# PiN rectifier: forward characteristic and the function $F(d/L_a)$

## Statement

**Geometry and signs.** A lightly doped layer occupies $-d<x<d$. The P⁺ region lies to its left and the N⁺ region to its right, so the layer is $2d$ wide. The planes $x=\pm d$ are the layer-side edges of the two junctions. The current density $J>0$ flows in the $+x$ direction, $q>0$ is the elementary charge, and $V_T=kT/q$. A prime on a function of $x$ means $d/dx$.

**Premises.**

1. The problem is one-dimensional and steady.
2. The layer is in high-level injection: $n(x)=p(x)$, and both are much larger than the doping and than the intrinsic concentration $n_i$.
3. The mobilities $\mu_n$ and $\mu_p$ are constant, the carriers are nondegenerate, and the Einstein relations $D_n=V_T\mu_n$ and $D_p=V_T\mu_p$ hold.
4. The net recombination rate is $n/\tau$ with a constant lifetime $\tau$.
5. The end regions take up no minority current: $J_n(-d)=0$ and $J_p(d)=0$.
6. The hole quasi-Fermi potential is constant from the P⁺ contact to $x=-d$, and the electron quasi-Fermi potential is constant from $x=d$ to the N⁺ contact.

**Definitions.**

$$D_a=\frac{2D_nD_p}{D_n+D_p},\qquad L_a=\sqrt{D_a\tau},\qquad u=\frac{d}{L_a},\qquad B=\frac{\mu_n-\mu_p}{\mu_n+\mu_p}.$$

Both mobilities are positive, so $|B|<1$.

**Result 1.** The current density at applied forward voltage $V$ is

$$J=\frac{2qD_an_i}{d}\,F(u)\,e^{V/2V_T},\qquad F(u)=\frac{u\tanh u}{\sqrt{1-B^2\tanh^4u}}\;e^{-V_M/2V_T}.$$

**Result 2.** The drop $V_M$ across the layer does not depend on $J$:

$$\frac{V_M}{V_T}=\frac{2(1-B^2)\sinh u}{\sqrt{1-B^2\tanh^2u}}\arctan\!\left(\sqrt{1-B^2\tanh^2u}\,\sinh u\right)+B\ln\frac{1+B\tanh^2u}{1-B\tanh^2u}.$$

**Result 3.** For every $|B|<1$ the function $F$ has a single stationary point $u^*$, and it is the maximum. At fixed $J$, $d$, $T$, $n_i$ and mobilities, the forward voltage is therefore least at the lifetime

$$\tau^*=\frac{d^2}{D_a\,u^{*2}}.$$

## Proof

### The carrier profile

With $n=p$ the two current densities are

$$J_n=q\mu_nnE+qD_nn',\qquad J_p=q\mu_pnE-qD_pn'.$$

Divide each by its mobility and subtract. The field cancels, and the Einstein relations give

$$\frac{J_n}{\mu_n}-\frac{J_p}{\mu_p}=2qV_Tn'.\tag{1}$$

The steady continuity equations are $J_n'=qn/\tau$ and $J_p'=-qn/\tau$. Differentiating (1) and inserting them yields

$$\frac{n}{\tau}\left(\frac1{\mu_n}+\frac1{\mu_p}\right)=2V_Tn''.$$

Since $2V_T\mu_n\mu_p/(\mu_n+\mu_p)=D_a$, this is

$$n''=\frac{n}{L_a^2}.\tag{2}$$

Equation (1) also supplies the boundary conditions. At $x=d$ the whole current is carried by electrons, and at $x=-d$ by holes. Hence

$$n'(d)=\frac{J}{2qD_n},\qquad n'(-d)=-\frac{J}{2qD_p}.\tag{3}$$

The general solution of (2) is $n=a_1\cosh(x/L_a)+a_2\sinh(x/L_a)$. The difference and the sum of the conditions (3) give

$$\frac{2a_1\sinh u}{L_a}=\frac{J}{2q}\left(\frac1{D_n}+\frac1{D_p}\right)=\frac{J}{qD_a},$$

$$\frac{2a_2\cosh u}{L_a}=\frac{J}{2q}\left(\frac1{D_n}-\frac1{D_p}\right)=-\frac{BJ}{qD_a}.$$

The profile is therefore

$$n(x)=\frac{JL_a}{2qD_a}\,f\!\left(\frac{x}{L_a}\right),\qquad f(z)=\frac{\cosh z}{\sinh u}-B\,\frac{\sinh z}{\cosh u}.\tag{4}$$

At the two ends,

$$n(\pm d)=\frac{JL_a}{2qD_a}\left(\coth u\mp B\tanh u\right),\tag{5}$$

and the product of the end values is

$$n(-d)\,n(d)=\left(\frac{JL_a}{2qD_a}\right)^2\frac{1-B^2\tanh^4u}{\tanh^2u}.\tag{6}$$

### The junction drops

Let $\psi$ be the electrostatic potential, measured so that

$$n=n_ie^{(\psi-\varphi_n)/V_T},\qquad p=n_ie^{(\varphi_p-\psi)/V_T}.$$

By premise 6 the applied voltage is $V=\varphi_p(-d)-\varphi_n(d)$. Solving the two relations for the quasi-Fermi potentials gives

$$V=\psi(-d)-\psi(d)+V_T\ln\frac{p(-d)\,n(d)}{n_i^2}.$$

The first difference is the drop across the layer, $V_M=\int_{-d}^{d}E\,dx$. With $n=p$ this becomes

$$p(-d)\,p(d)=n_i^2\,e^{(V-V_M)/V_T}.\tag{7}$$

Equate (6) and (7), take the positive square root and solve for $J$:

$$J=\frac{2qD_an_i}{L_a}\,\frac{\tanh u}{\sqrt{1-B^2\tanh^4u}}\;e^{(V-V_M)/2V_T}.$$

Writing $1/L_a=u/d$ gives Result 1.

### The drop across the layer

Adding the two current densities gives $J=q(\mu_n+\mu_p)nE+q(D_n-D_p)n'$. Because $(D_n-D_p)/(\mu_n+\mu_p)=V_TB$, the field is

$$E=\frac{J}{q(\mu_n+\mu_p)\,n}-V_TB\,\frac{n'}{n}.\tag{8}$$

The second term integrates at once. By (5) it contributes

$$-V_TB\ln\frac{n(d)}{n(-d)}=V_TB\ln\frac{1+B\tanh^2u}{1-B\tanh^2u}.$$

For the first term insert (4) with $x=L_az$. The current density cancels, and the factor in front is

$$\frac{2D_a}{\mu_n+\mu_p}=\frac{4V_T\mu_n\mu_p}{(\mu_n+\mu_p)^2}=V_T(1-B^2).$$

With $\beta=B\tanh u$ the contribution is

$$V_T(1-B^2)\sinh u\int_{-u}^{u}\frac{dz}{\cosh z-\beta\sinh z}.$$

The interval is symmetric, so the integrand may be replaced by its even part:

$$\frac{\cosh z}{\cosh^2z-\beta^2\sinh^2z}=\frac{\cosh z}{1+(1-\beta^2)\sinh^2z}.$$

The substitution $y=\sinh z$ then gives

$$\int_{-u}^{u}\frac{dz}{\cosh z-\beta\sinh z}=\frac{2}{\sqrt{1-\beta^2}}\arctan\!\left(\sqrt{1-\beta^2}\,\sinh u\right).$$

The sum of the two contributions is Result 2. Since $V_M$ is free of $J$, so is $F$. At fixed $u$ the current density therefore grows as $e^{V/2V_T}$.

### The single maximum of $F$

Abbreviate $a=B^2$, $t=\tanh u$, $w=t^2$, $S=\sinh u$, $C=\cosh u$ and $g=\sqrt{1-aw}$. Here $0\le a<1$ and $0<w<1$, and $w$ increases with $u$. Also put

$$N=1-2aw+aw^2=(1-a)+a(1-w)^2>0,\qquad Q=\frac{N}{1-aw^2}.$$

Results 1 and 2 give $\ln F=\ln u+\ln t-H-K$ with

$$H=(1-a)\frac Sg\arctan(gS),\qquad K=\frac12\ln(1-aw^2)+\frac B2\ln\frac{1+Bw}{1-Bw}.$$

**Derivative of $\ln t-K$.** Direct differentiation gives $dK/dw=a(1-w)/(1-aw^2)$. With $dw/du=2t(1-w)$ and $d\ln t/du=(1-w)/t$,

$$\frac{d}{du}(\ln t-K)=\frac{1-w}{t}\left[1-\frac{2aw(1-w)}{1-aw^2}\right]=\frac{(1-w)Q}{t}.$$

**Derivative of $H$.** Using $S^2=C^2w$ and $C^2(1-w)=1$,

$$\frac{d}{du}\frac Sg=\frac{C(1-aw^2)}{g^3},\qquad \frac{d(gS)}{du}=\frac{CN}{g},\qquad 1+g^2S^2=C^2(1-aw^2).$$

The product rule combines these with the derivative of $\ln t-K$ into

$$\frac{d\ln F}{du}=\frac1u+P_1-(1-a)\left[P_2\arctan(gS)+P_3\right],\tag{9}$$

$$P_1=\frac{(1-w)Q}{t},\qquad P_2=\frac{C(1-aw^2)}{g^3},\qquad P_3=\frac{tQ}{g^2}.$$

All three $P_i$ are positive. The right side of (9) decreases strictly, for these reasons.

*$P_1$ decreases.* Its logarithmic derivative is

$$\frac{d\ln P_1}{dw}=-\frac1{1-w}-\frac1{2w}-\frac{2a(1-w)}{N}+\frac{2aw}{1-aw^2}.$$

The last term is at most $2w/(1-w^2)$, which is less than $1/(1-w)$. The sum is negative.

*$\arctan(gS)$ increases*, because $d(gS)/du=CN/g>0$.

*$P_2$ increases.* Here

$$\frac{d\ln P_2}{dw}=\frac1{2(1-w)}+\frac{3a}{2(1-aw)}-\frac{2aw}{1-aw^2}.$$

The subtracted term is at most

$$\frac{2aw}{1-aw}=\frac{aw}{2(1-aw)}+\frac{3aw}{2(1-aw)}.$$

The first part is less than $1/[2(1-w)]$, and the second is at most $3a/[2(1-aw)]$. The derivative is positive.

*$P_3$ increases.* Here

$$\frac{d\ln P_3}{dw}=\frac1{2w}+\frac{2aw}{1-aw^2}+\frac{a}{1-aw}-\frac{2a(1-w)}{N}.$$

From $N-(1-w)(1-aw)=(1-a)w>0$ it follows that $a/(1-aw)\ge a(1-w)/N$. What remains is at least

$$\frac1{2w}+\frac{2aw}{1-aw^2}-\frac{a(1-w)}{N}=\frac{M}{2wN(1-aw^2)},$$

$$M=1-4aw+6aw^2-4a^2w^3+a^2w^4.$$

As a function of $a$, $M$ is concave, since the coefficient of $a^2$ is $w^3(w-4)<0$. It equals $1$ at $a=0$ and $(1-w)^4$ at $a=1$, so it is positive between them.

Thus (9) falls strictly. It tends to $+\infty$ as $u\to0$ through $1/u$, and to $-\infty$ as $u\to\infty$ because $P_2$ grows without bound. It has one zero $u^*$, where $F$ changes from rising to falling. Solving Result 1 for the voltage,

$$V=2V_T\ln\frac{Jd}{2qD_an_iF(u)},\tag{10}$$

shows that the largest $F$ gives the least $V$ under the conditions of Result 3. The relation $u^*=d/\sqrt{D_a\tau^*}$ then gives $\tau^*$. This completes the proof.

## Numerical illustration: a germanium rectifier

Take $T=$ 300 K, $n_i=$ 2.4 × 10¹³ cm⁻³ and $J=$ 100 A/cm². The model device has an assumed half-width $d=$ 0.005 cm, assumed mobilities $\mu_n=$ 4000 and $\mu_p=$ 2000 cm²/(V s), and an assumed layer doping of 10¹⁴ cm⁻³. The results below belong to this model.

The derived parameters are $V_T=$ 0.0259 V, $B=$ 0.333 and $D_a=$ 68.9 cm²/s. The prefactor $2qD_an_i/d$ is 0.106 A/cm².

The zero of (9) is $u^*=$ 0.912, a little below 1. It fixes the lifetime of least forward voltage at $\tau^*=$ 4.36 × 10⁻⁷ s. The table compares this choice with a longer and a shorter lifetime at the same current density.

| $u=d/L_a$ | $\tau$ (s) | $V_M$ (V) | $F$ | $V$ (V) |
|---|---|---|---|---|
| 1/2 | 1.45 × 10⁻⁶ | 0.0128 | 0.181 | 0.443 |
| 0.912 | 4.36 × 10⁻⁷ | 0.0422 | 0.296 | 0.417 |
| 2 | 9.07 × 10⁻⁸ | 0.232 | 0.0228 | 0.550 |

At $u=1/2$ the layer drop is smaller than at the optimum, but the higher end concentrations raise the junction drop $V-V_M$ by more. At $u=2$ the junction drop is smaller, but the layer drop rises by more.

Why is the forward voltage least at an intermediate lifetime? The plot shows $V$ and its two parts against $\tau$ for the model rectifier, with $J=$ 100 A/cm², $d=$ 0.005 cm, $T=$ 300 K, $n_i$ and the mobilities held fixed. As $\tau$ grows, the layer drop falls and the junction drop rises, and their sum has its minimum at $\tau^*=$ 4.36 × 10⁻⁷ s.

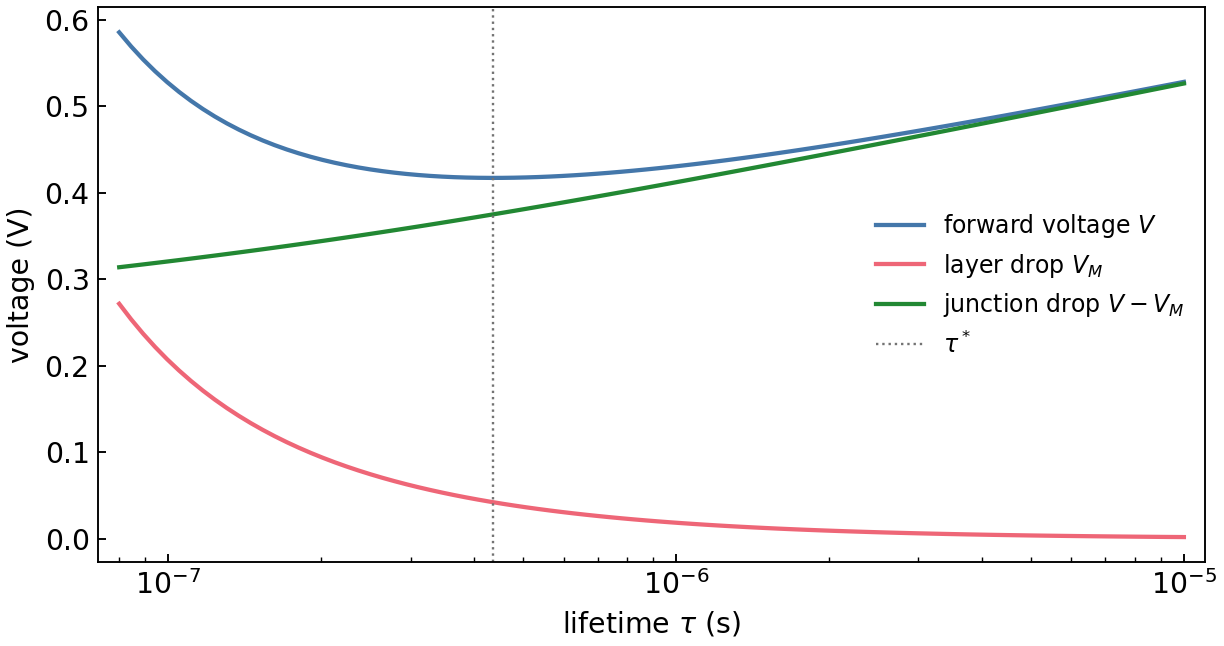

High-level injection can be checked from (4). With $\tanh z_0=\beta$, one has $\cosh z-\beta\sinh z=\sqrt{1-\beta^2}\cosh(z-z_0)$, so the smallest concentration in the layer is

$$n_{\min}=\frac{JL_a}{2qD_a}\,\frac{\sqrt{1-B^2\tanh^2u}}{\sinh u}.$$

This decreases as $u$ rises at fixed $d$ and $J$. Its lowest value in the table is at $u=2$, where it is 2.95 × 10¹⁵ cm⁻³, more than twenty times the assumed doping and also more than twenty times $n_i$. At the optimum it is 2.31 × 10¹⁶ cm⁻³, and the least forward voltage of the model rectifier is 0.417 V.